\section{Fold condition for hysteresis at constant reactive gas flow}

A reactive sputter chamber loses its reactive gas in two ways: the pumps remove it, and freshly deposited metal getters it. The pumped amount rises with pressure, while the gettered amount can fall once the surfaces saturate. The competition between these two slopes decides whether an operating point is stable and whether the process has hysteresis.

\subsection{Premises and conventions}

Gas flows are throughputs, in Pa\,m$^3$/s, at one fixed gas temperature $T$. The symbol $p$ is the partial pressure of the reactive gas, $V$ the chamber volume, $q$ the inlet flow of reactive gas and $S>0$ the total pumping speed for that gas. A prime on a function of $p$ means $d/dp$.

\begin{enumerate}
\item The gas is well mixed, so one pressure $p$ describes the chamber.
\item $S$ does not depend on $p$. Discharge settings and process gas flow are fixed.
\item The surfaces are quasi-steady: their coverages have the steady values that belong to the momentary $p$. The getter consumption is then a function $G(p)$.
\item $G$ is continuously differentiable, $G(0)=0$ and $G(p)\ge 0$. The quantity $-G'(p)$ has a positive maximum, reached at a finite pressure.
\end{enumerate}

Hysteresis means that a slow rise and a slow fall of $q$ lead to different pressures at the same flow.

\subsection{Gas balance and stability}

The gas content $pV$ changes by inflow minus pumping minus gettering:
\begin{equation}
V\frac{dp}{dt}=q-\Phi(p),\qquad \Phi(p)=Sp+G(p).
\label{eq:balance}
\end{equation}
A steady pressure $p_*$ satisfies $q=\Phi(p_*)$. Put $p=p_*+\delta$ with small $\delta$, hold $q$ constant and keep the terms linear in $\delta$. The constant terms cancel, which leaves
\begin{equation}
V\frac{d\delta}{dt}=-\left[S+G'(p_*)\right]\delta,
\qquad
\delta(t)=\delta(0)\,\exp\!\left(-\frac{S+G'(p_*)}{V}\,t\right).
\label{eq:linear}
\end{equation}
A disturbance therefore decays if $S+G'(p_*)>0$ and grows if $S+G'(p_*)<0$. The first case is a stable operating point, the second an unstable one.

\subsection{Critical pumping speed}

Define
\begin{equation}
S_c=\max_{p\ge 0}\left[-G'(p)\right].
\label{eq:sc}
\end{equation}

\textbf{Case $S>S_c$.} At every pressure $\Phi'(p)=S+G'(p)\ge S-S_c>0$, so $\Phi$ is strictly increasing. It starts at $\Phi(0)=0$ and grows without bound because $\Phi(p)\ge Sp$. Each flow $q\ge 0$ thus has one steady pressure $p_*$. Below $p_*$ we have $\Phi<q$ and $p$ rises; above it $\Phi>q$ and $p$ falls. Slow sweeps in both directions follow the same curve, and hysteresis is absent for all flows.

\textbf{Case $S<S_c$.} Now $\Phi'$ is negative at the pressure where $-G'$ is largest. Suppose that $\Phi'$ has two simple zeros $p_1<p_2$, with $\Phi$ rising below $p_1$, falling between them and rising above $p_2$. The zeros are the folds:
\begin{equation}
S+G'(p_i)=0,\qquad q_i=Sp_i+G(p_i),\qquad i=1,2.
\label{eq:fold}
\end{equation}
Since $\Phi$ falls from $p_1$ to $p_2$, we have $q_2<q_1$. For $q_2<q<q_1$ each of the three branches contains one steady state. By \eqref{eq:linear} the outer two are stable and the middle one is unstable.

Raise $q$ slowly from zero. The pressure follows the low branch up to $p_1$. When $q$ passes $q_1$, no steady state is left on the low or middle branch, $dp/dt$ is positive there, and $p$ runs up to the high branch. Lower $q$ again. The pressure stays on the high branch until $q$ passes $q_2$, and then $p$ runs down to the low branch. Between $q_2$ and $q_1$ the two sweeps give different pressures, which is hysteresis.

\subsection{A surface that lags behind the gas}

Premise 3 can be relaxed for a getter with one coverage $\theta$. Let the uptake be $U(p,\theta)$ and let $d\theta/dt=h(p,\theta)$, with $\partial U/\partial p\ge 0$ and $\partial h/\partial\theta<0$. Subscripts denote partial derivatives. The steady coverage $\Theta(p)$ obeys $h(p,\Theta(p))=0$, so $\Theta'=-h_p/h_\theta$. With $G(p)=U(p,\Theta(p))$ the chain rule gives
\begin{equation}
G'=U_p-\frac{U_\theta h_p}{h_\theta}.
\label{eq:chain}
\end{equation}
Linearising the two rate equations about a steady state gives the matrix
\begin{equation}
J=\begin{pmatrix}-(S+U_p)/V & -U_\theta/V\\ h_p & h_\theta\end{pmatrix}.
\end{equation}
Its trace is negative, because both diagonal entries are negative. Its determinant is
\begin{equation}
\det J=\frac{-h_\theta(S+U_p)+U_\theta h_p}{V}
=\frac{-h_\theta}{V}\left[S+G'(p)\right],
\label{eq:det}
\end{equation}
where the last step uses \eqref{eq:chain}. Since $-h_\theta>0$, the determinant has the sign of $S+G'$. A positive determinant with a negative trace gives two eigenvalues with negative real part; a negative determinant gives one positive eigenvalue. The stability criterion is therefore the same for any ratio of surface and gas response times in this class of models.

\subsection{A model getter with a closed result}

Let $\theta$ be the saturated fraction of the getter surface. Assume an uptake $U=Kp(1-\theta)$, where $K$ is the pumping speed of the unsaturated getter, and assume that saturation proceeds at a rate proportional to $p^2$:
\begin{equation}
\frac{d\theta}{dt}=\frac{1}{\tau}\left[\frac{p^2}{p_0^2}(1-\theta)-\theta\right].
\end{equation}
Here $\tau$ is a time constant and $p_0$ the pressure of half saturation. Setting the rate to zero gives $1-\theta=1/(1+u^2)$ with $u=p/p_0$. Hence
\begin{equation}
G(p)=\frac{Kp}{1+u^2},\qquad
-G'(p)=K\,\frac{u^2-1}{(1+u^2)^2}.
\label{eq:model}
\end{equation}
With $w=1+u^2$ and $z=1/w$, completing the square gives
\begin{equation}
-\frac{G'}{K}=\frac{w-2}{w^2}=z-2z^2=\frac18-2\left(z-\frac14\right)^2 .
\end{equation}
The maximum lies at $w=4$, that is $p=\sqrt3\,p_0$, and
\begin{equation}
S_c=\frac{K}{8}.
\label{eq:k8}
\end{equation}
For $S<K/8$ the slope of $\Phi$ is
\begin{equation}
S+G'=\frac{Sw^2-K(w-2)}{w^2},
\qquad
w_{1,2}=\frac{K}{2S}\left(1\mp\sqrt{1-\frac{8S}{K}}\right),
\label{eq:w}
\end{equation}
where $w_{1,2}$ are the zeros of the numerator. At each zero $K(w_i-2)=Sw_i^2>0$, so $w_i-1>0$ and the fold pressures $p_i=p_0\sqrt{w_i-1}$ are real. The numerator is negative between them and positive outside, as the case $S<S_c$ supposed.

\subsection{Illustration: inline coater with an added cryopanel}

Consider a model large-area inline coater running with a reactive gas of molecular mass $m=32$ amu at $T=300$ K. For a Maxwell distribution, the volume of gas striking unit area per unit time is
\begin{equation}
c=\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=\sqrt{\frac{k_BT}{2\pi m}},
\end{equation}
which is 111 m/s here. The getter area is 2 m$^2$ and its assumed sticking probability is 0.3, so
\[
K=0.3\times 2\ \mathrm{m^2}\times c=66.8\ \mathrm{m^3/s},
\qquad S_c=\frac K8=8.35\ \mathrm{m^3/s}.
\]
The assumed half-saturation pressure is $p_0=0.05$ Pa.

\textbf{Without the panel.} The assumed speed of the existing pumps is 5 m$^3$/s, which is below $S_c$. Equation \eqref{eq:w} puts the folds at $p_1=0.0602$ Pa and $p_2=0.157$ Pa. The corresponding flows are $q_1=1.94$ Pa\,m$^3$/s and $q_2=1.75$ Pa\,m$^3$/s. Midway between them, at $q=1.85$ Pa\,m$^3$/s, there are three steady states:

\begin{center}
\begin{tabular}{lccc}
Branch & $p$ (Pa) & $S+G'$ (m$^3$/s) & State\\
\hline
low & $0.0413$ & $12.5$ & stable\\
middle & $0.0965$ & $-3.16$ & unstable\\
high & $0.232$ & $2.29$ & stable
\end{tabular}
\end{center}

\textbf{With the panel.} A cryopanel of area 0.2 m$^2$ with an assumed capture probability of 0.3 adds 6.68 m$^3$/s. The getter is taken as unchanged. Panel and pumps draw from the same well-mixed gas, so their speeds add to $S=11.7$ m$^3$/s. This exceeds $S_c$, and the slope of $\Phi$ is nowhere less than $S-S_c=3.33$ m$^3$/s. At the same flow of 1.85 Pa\,m$^3$/s one steady pressure remains, 0.0307 Pa, and it is stable.

Without the panel, the curve of $\Phi(p)$ rises, falls and rises again, so the line at $q=1.85$ Pa\,m$^3$/s crosses it three times; with the panel, the curve rises throughout and is crossed once. Between them lies the curve for $S=S_c$, which is level only at $p=\sqrt3\,p_0$. All three curves are plotted against the partial pressure for the same getter, with $K=66.8$ m$^3$/s and $p_0=0.05$ Pa.

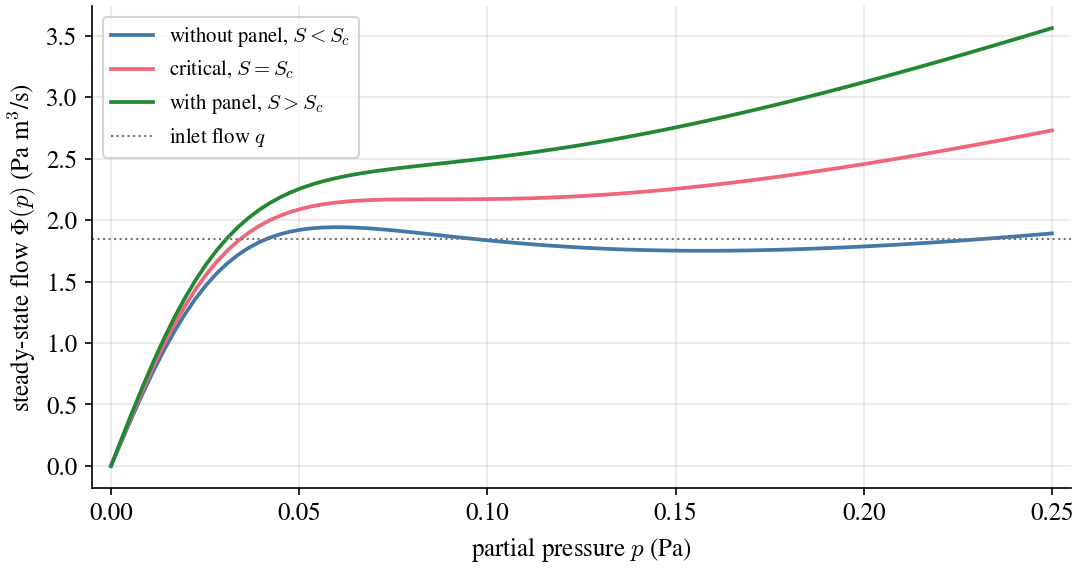

The panel area at which the total speed equals $S_c$ follows from $S_c$ minus the existing speed, divided by the panel speed per unit area. It is 0.100 m$^2$; any larger panel of this kind removes the hysteresis of the model coater at every flow.